A nucleus of mass $M$ moves along $x$ through an avoided crossing, here a two-state model with diabatic energies $\pm ax$ and coupling $V$. The changing electronic state adds $g/2M$ to the potential, where $\sqrt g$ is the rate at which the lower state rotates with $x$. Naledi and Emre want $g/2$ from a single number, the overlap $S$ of that state at $x-h/2$ and $x+h/2$. Three formulas do this, and all become exact as $h\to0$.

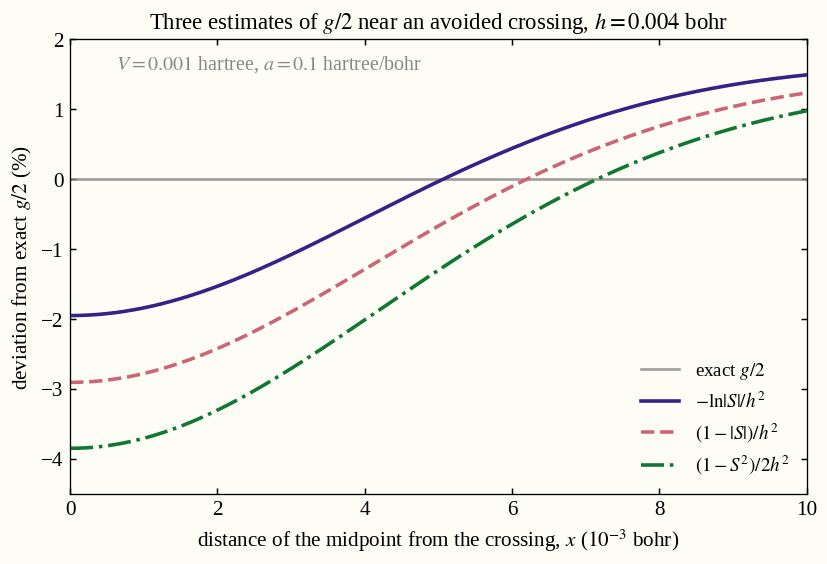

**Naledi:** This shows that the logarithm is the best formula. At the crossing its error is about half that of the green curve.

**Emre:** I'd say it shows the green one is best. Look at the right edge.

**Naledi:** Then one formula copes with the peak of $g$ and another with its flank?

**Emre:** Yes, and it happens without the curves changing places. Follow them from left to right: each cuts the grey line, but they never cut each other. The stack keeps its order and rises through zero, so each formula gets its turn at being closest. Even the dashed one has a stretch, around the place where it meets the grey line.

**Naledi:** So what fixes the order?

**Emre:** Write $w=1-|S|$. The three numerators are roughly $w+w^2/2$, $w$ and $w-w^2/2$. Neighbours therefore differ by a fraction $w/2\approx gh^2/4$, whatever the error they share.

**Naledi:** Then the spacing measures $g$. At $x=0$ neighbouring curves are about 1% apart, so $g\approx4\times0.01/(0.004)^2=2500$ bohr$^{-2}$.

**Emre:** And the model gives $(a/2V)^2=50^2=2500$. Now compare the solid–dashed gap at the right edge with that 1%, and you have the factor by which $g$ has dropped.

**Naledi:** Fine, but why does the whole stack rise?

**Emre:** The overlap knows only the total rotation between the two geometries, hence the mean rate. At the crossing the rate peaks, so its mean over the interval is below the midpoint value. Farther out, the rate curves upwards as it decays, and the mean lies above the midpoint value. All three formulas inherit that.

**Naledi:** So the logarithm wins on the left because it gives the largest result where all are too low, and green wins on the right because it gives the smallest where all are too high.

**Emre:** Yes. And notice where the three agree best with each other.

**Naledi:** At the right edge, where every one of them is too high. Their agreement says that $w$ is small. It doesn't say that $g$ is steady across the interval.

**Emre:** Which is why I'd change the step before the formula. At $x=0$, going from dashed to solid removes about one percentage point of error. Keeping the dashed formula and halving $h$ takes it from 2.9% low to 0.7% low.